# Head, wings and body of the inverse dielectric matrix as q → 0

I want the limit $\mathbf q=q\hat{\mathbf q}\to0$ of the RPA inverse dielectric matrix of an insulating crystal, with local fields kept. I derive it twice, then put numbers into a model tetragonal gate oxide.

## Conventions

I use SI units and write $e$ for the elementary charge. The crystal has volume $\Omega$, doubly occupied bands $o$, empty bands $c$, time-reversal symmetry and no spin-orbit coupling. A transition $t=(o,c,\mathbf k)$ has energy $\Delta_t=E_{c\mathbf k}-E_{o\mathbf k}$, bounded below by a positive gap. The sets of transitions and of reciprocal vectors $\mathbf G$ are finite, and the temperature is zero. The limit is taken at fixed imaginary frequency $i\omega$; $\omega=0$ is the static case.

With

$$M_{t\mathbf G}(\mathbf q)=\langle c,\mathbf k+\mathbf q|e^{i(\mathbf q+\mathbf G)\cdot\mathbf r}|o,\mathbf k\rangle ,$$

time reversal makes the resonant and antiresonant sums equal. Their denominators combine as $1/(\Delta-i\hbar\omega)+1/(\Delta+i\hbar\omega)=2\Delta/(\Delta^2+\hbar^2\omega^2)$. Including spin, the Adler–Wiser polarisability is

$$\chi^0_{\mathbf G\mathbf G'}=-\frac4\Omega\sum_t a_t\,M_{t\mathbf G}^*M_{t\mathbf G'},\qquad a_t=\frac{\Delta_t}{\Delta_t^2+\hbar^2\omega^2}.$$

At finite $\mathbf q$, $\Delta_t$ stands for $E_{c,\mathbf k+\mathbf q}-E_{o\mathbf k}$. The Coulomb factor is $v_{\mathbf G}=e^2/(\varepsilon_0|\mathbf q+\mathbf G|^2)$. I work with the symmetrised matrix

$$\tilde\epsilon=1-v^{1/2}\chi^0v^{1/2},\qquad \epsilon^{-1}_{\mathbf G\mathbf G'}=\frac{|\mathbf q+\mathbf G'|}{|\mathbf q+\mathbf G|}\,\tilde\epsilon^{-1}_{\mathbf G\mathbf G'} .$$

The second relation follows from $\epsilon=1-v\chi^0=v^{1/2}\tilde\epsilon\,v^{-1/2}$. The velocity operator is $\boldsymbol\nu=(i/\hbar)[\hat H,\mathbf r]$, including any nonlocal part of the potential, and $\boldsymbol\nu_t=\langle c\mathbf k|\boldsymbol\nu|o\mathbf k\rangle$. I abbreviate $\kappa=4e^2/(\varepsilon_0\Omega)$.

## Route A: k·p expansion and elimination

For $\mathbf G=0$ the matrix element is the overlap $\langle u_{c,\mathbf k+\mathbf q}|u_{o\mathbf k}\rangle$ of periodic parts. First-order perturbation theory in $\hbar\mathbf q\cdot\boldsymbol\nu$ gives

$$u_{c,\mathbf k+\mathbf q}=u_{c\mathbf k}+\sum_{n}u_{n\mathbf k}\frac{\langle n|\hbar\mathbf q\cdot\boldsymbol\nu|c\rangle}{E_c-E_n}+O(q^2),$$

where $n$ runs over states not degenerate with $c$. Inside a degenerate group I start from the states that diagonalise $\mathbf q\cdot\boldsymbol\nu$; further mixing within the group is orthogonal to $u_o$. The overlap picks out $n=o$, and since $\boldsymbol\nu$ is Hermitian,

$$M_{t0}=\frac{\hbar\,\mathbf q\cdot\boldsymbol\nu_t}{\Delta_t}+O(q^2).$$

This factor $q$ cancels the $1/q$ in $v_0^{1/2}$. The limiting matrix is therefore finite:

$$\tilde\epsilon=\begin{pmatrix}h&w^\dagger\\ w&B\end{pmatrix},\qquad h=\hat{\mathbf q}\cdot H\hat{\mathbf q},\qquad w_{\mathbf G}=\sum_jW_{\mathbf Gj}\hat q_j ,$$

with

$$H_{ij}=\delta_{ij}+\kappa\hbar^2\sum_t\frac{a_t}{\Delta_t^2}\nu_{t,i}^*\nu_{t,j},\qquad
W_{\mathbf Gj}=\frac{\kappa\hbar}{|\mathbf G|}\sum_t\frac{a_t}{\Delta_t}M_{t\mathbf G}^*\nu_{t,j},$$

$$B_{\mathbf G\mathbf G'}=\delta_{\mathbf G\mathbf G'}+\frac{\kappa}{|\mathbf G||\mathbf G'|}\sum_ta_tM_{t\mathbf G}^*M_{t\mathbf G'} .$$

In $W$ and $B$ the elements $M_{t\mathbf G}$ are taken at $\mathbf q=0$, with $\mathbf G,\mathbf G'\neq0$.

I check the prefactor on one doubly occupied harmonic well of frequency $\omega_0$ per volume $\Omega_0$, at $\omega=0$. There $|\nu_{t,j}|^2=\tfrac12\hbar\omega_0/m$ and $\Delta_t=\hbar\omega_0$, so $H_{jj}-1=2e^2/(\varepsilon_0\Omega_0m\omega_0^2)$. This is the classical displacement response of two electrons.

To invert, I solve $\tilde\epsilon(\alpha,y)^T=(p,r)^T$, where $\alpha$ and $p$ are the $\mathbf G=0$ components:

$$h\alpha+w^\dagger y=p,\qquad w\alpha+By=r .$$

The second equation gives $y=B^{-1}(r-w\alpha)$. Inserted into the first, it gives

$$s\,\alpha=p-w^\dagger B^{-1}r,\qquad s=h-w^\dagger B^{-1}w=\hat{\mathbf q}\cdot L\hat{\mathbf q},\qquad L=H-W^\dagger B^{-1}W .$$

Both inverses exist. The matrix $\tilde\epsilon-1$ is a sum of terms of the form $z^\dagger z$ with positive weights, so $\tilde\epsilon\ge1$ and $B\ge1$. The vector $(1,-B^{-1}w)$ has quadratic form $s$, hence $s\ge1+\|B^{-1}w\|^2$. Reading off the coefficients of $p$ and $r$:

$$\boxed{\tilde\epsilon^{-1}=\begin{pmatrix}\dfrac1s&-\dfrac{w^\dagger B^{-1}}s\\-\dfrac{B^{-1}w}s&B^{-1}+\dfrac{B^{-1}ww^\dagger B^{-1}}s\end{pmatrix}}$$

The head is $\epsilon^{-1}_{00}=1/(\hat{\mathbf q}\cdot L\hat{\mathbf q})$. Since $B^{-1}$ is positive, $s\le h$: local fields cannot lower $\epsilon^{-1}_{00}$ at fixed $H$. In the unsymmetrised inverse, the column wing $\epsilon^{-1}_{\mathbf G0}$ vanishes as $q$, while the row wing $\epsilon^{-1}_{0\mathbf G}$ grows as $1/q$ wherever its symmetrised partner is nonzero.

## Route B: commutator and driven pair amplitudes

Here I avoid expanding the states and inverting $\tilde\epsilon$ by blocks. From the definition of $\boldsymbol\nu$,

$$e^{-i\mathbf q\cdot\mathbf r}\hat He^{i\mathbf q\cdot\mathbf r}=\hat H+\hbar\mathbf q\cdot\boldsymbol\nu+O(q^2).$$

I take this between $\langle c,\mathbf k+\mathbf q|e^{i\mathbf q\cdot\mathbf r}$ and $|o,\mathbf k\rangle$:

$$(E_{c,\mathbf k+\mathbf q}-E_{o\mathbf k})M_{t0}=\langle c,\mathbf k+\mathbf q|e^{i\mathbf q\cdot\mathbf r}\,\hbar\mathbf q\cdot\boldsymbol\nu|o,\mathbf k\rangle+O(q^2).$$

Continuity of the periodic parts gives $M_{t0}/q\to\hbar\hat{\mathbf q}\cdot\boldsymbol\nu_t/\Delta_t$. Phases, and rotations within degenerate groups, cancel in the sums over $t$.

Now let $X_{t\mathbf G}=\sqrt{\kappa a_t}\,M_{t\mathbf G}/|\mathbf q+\mathbf G|$, so that $v^{1/2}\chi^0v^{1/2}=-X^\dagger X$. In the limit its $\mathbf G=0$ column is

$$x_t=\sqrt{\kappa a_t}\,\frac{\hbar\hat{\mathbf q}\cdot\boldsymbol\nu_t}{\Delta_t},$$

and $\bar X$ denotes the other columns. An external potential energy, divided by $v^{1/2}$, has components $(p,r)$; the total one has components $(\alpha,y)$. The total potential drives pair amplitudes $b=x\alpha+\bar Xy$, and their induced density screens it:

$$\alpha=p-x^\dagger b,\qquad y=r-\bar X^\dagger b .$$

I eliminate $y$ first, keeping the macroscopic component $\alpha$ as a given drive:

$$Kb=x\alpha+\bar Xr,\qquad K=1+\bar X\bar X^\dagger .$$

Here $K\ge1$ contains the Coulomb coupling of pairs through the local fields. Substitution of $b$ gives

$$(1+x^\dagger K^{-1}x)\,\alpha=p-x^\dagger K^{-1}\bar Xr,$$

$$y=(1-\bar X^\dagger K^{-1}\bar X)\,r-\bar X^\dagger K^{-1}x\,\alpha .$$

This already solves the screening problem in pair space. To compare with Route A, I set $B=1+\bar X^\dagger\bar X$ and $w=\bar X^\dagger x$, which are the sums given there. From $\bar X^\dagger K=B\bar X^\dagger$ follow

$$\bar X^\dagger K^{-1}=B^{-1}\bar X^\dagger,\qquad 1-\bar X^\dagger K^{-1}\bar X=B^{-1},\qquad K^{-1}=1-\bar XB^{-1}\bar X^\dagger .$$

The last identity yields

$$1+x^\dagger K^{-1}x=1+x^\dagger x-w^\dagger B^{-1}w=h-w^\dagger B^{-1}w=s .$$

Hence $\alpha=(p-w^\dagger B^{-1}r)/s$ and $y=B^{-1}r-B^{-1}w\,\alpha$, which are the rows of the boxed matrix. In this form $s-1=x^\dagger K^{-1}x$ is the response of the pairs to the macroscopic field, with the local fields inside $K$.

## What each route assumes

Both routes assume the RPA, the gap, time reversal, spin degeneracy and the finite sets stated under Conventions.

- **Route A** also assumes a complete set of states at $\mathbf k$ for the first-order expansion. The elimination needs an invertible $B$ and $s\ne0$; positivity of $\tilde\epsilon-1$ supplies both.
- **Route B** assumes continuity of the periodic parts in $\mathbf k$, up to phases and rotations in degenerate groups. Its pair equation needs the factorisation $v^{1/2}\chi^0v^{1/2}=-X^\dagger X$, which holds here because $a_t>0$.

## Numbers for a model tetragonal gate oxide

I take three local-field channels, one along each crystal axis, with diagonal $H$, $W$ and $B$. All entries are assumed, static and real:

| Axis | $H_{jj}$ | $W_{jj}$ | $B_{jj}$ |
|---|---|---|---|
| a (and b) | 6 | 2 | 2 |
| c | 8 | 1.5 | 1.6 |

They satisfy $W_{jj}^2<(H_{jj}-1)(B_{jj}-1)$ on each axis, which ensures $\tilde\epsilon\ge1$ for every direction. The result gives $L_{aa}=$ 4 and $L_{cc}=$ 6.59. For three directions of $\hat{\mathbf q}$:

| $\hat{\mathbf q}$ | $1/h$ | $\epsilon^{-1}_{00}=1/s$ | $(\tilde\epsilon^{-1})_{aa}$ | $(\tilde\epsilon^{-1})_{ac}$ |
|---|---|---|---|---|
| along a | 0.167 | 0.250 | 0.750 | zero |
| halfway, a to c | 0.143 | 0.189 | 0.594 | 0.0885 |
| along c | 0.125 | 0.152 | 0.500 | zero |

Along a, the local fields raise the head of the inverse by 50 percent. The body also depends on the direction of approach, and its $ac$ element changes sign when one of the components $\hat q_a,\hat q_c$ does.

With local fields the head $1/s$ lies above its value $1/h$ without them at every angle, as $\hat{\mathbf q}$ turns from a to c. Both are plotted for the static model, with the entries of $H$, $W$ and $B$ fixed at their assumed values. The two curves fall and draw closer towards c, where the local fields still raise the head by 21 percent.

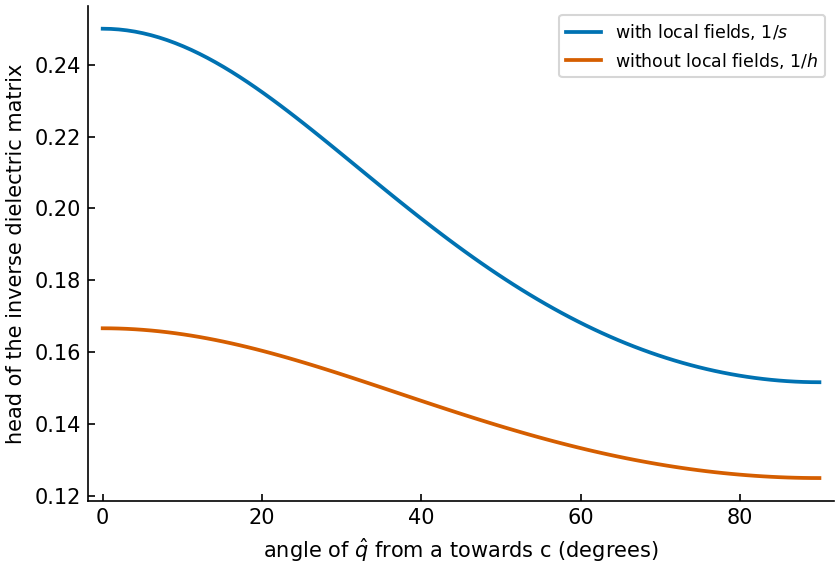

For a $GW$ integral over a small sphere around $\mathbf q=0$, the head of the screened interaction is $v_0/s$. The factor $v_0$ depends on $|\mathbf q|$ alone, so the direction enters through the mean of $1/s$. With $\mu=\hat q_c$ and $\delta=L_{cc}-L_{aa}>0$,

$$\left\langle\frac1s\right\rangle=\int_0^1\frac{d\mu}{L_{aa}+\delta\mu^2}=\frac{\arctan\sqrt{\delta/L_{aa}}}{\sqrt{L_{aa}\delta}} .$$

The model gives 0.2105, against 0.2056 for $3/\operatorname{Tr}L$. The mean of the inverse is the larger one, as convexity of $1/s$ requires, so I average $1/s$ rather than $L$.